A ferroelectric film with its polarization pointing into salt water attracts anions. You need a layer that holds an anion at least 75 meV below its bulk energy at $x=0$, where the mobile ions begin, yet leaves it within 15 meV of bulk at $x=2$ nm, where a flow channel passes. Two polarizations and two concentrations of a monovalent salt are available. Choose a pair.

Follow one anion inward from the channel. In panel (a), each colour marks its energy at both places.

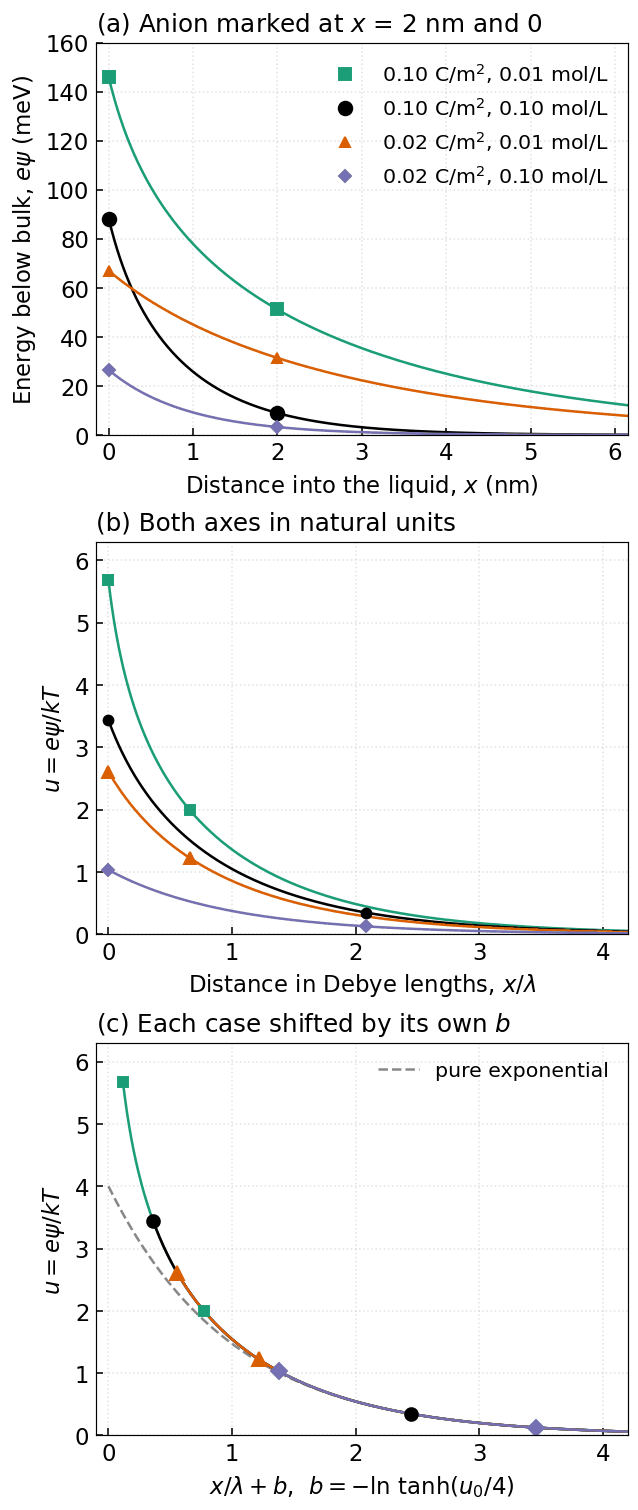

**Choice.** Test the right-hand markers against 15 meV: both dilute solutions fail, because their attraction reaches too far. Then test the left-hand markers against 75 meV: of the two remaining films, only the black one holds the anion firmly enough. Take 0.10 C/m² with 0.10 mol/L. The margins are about 13 meV at the start of the layer and 6 meV at the channel.

**What if the film is more strongly polarized than ordered?** Panel (c) answers this without a new calculation. All cases share one curve, and a film's strength only sets the shift $b$, which shrinks toward zero as the starting value $u_0$ grows. Here $u$ is the anion's energy below bulk in units of $kT$ (25.7 meV), and $\lambda$ is the Debye length, 0.96 nm in this salt.

At the channel, $x/\lambda = 2/0.96 \approx 2.1$. A stronger film therefore moves the right-hand black marker left along the curve, but never past 2.1. Read the solid curve there and multiply by 25.7 meV: the result is still about 2 meV inside the limit. Extra polarization deepens the hold at $x=0$, while the anions gathered there screen the channel.

**Conditions on the margin.** This is a mean-field calculation with point ions; real ions crowd, which pushes charge outward and can break that ceiling for very strong films. It also assumes that no charge sticks to the film. If adsorbed charge cancelled half the polarization, the hold at $x=0$ would drop to 57 meV, and the design would fail.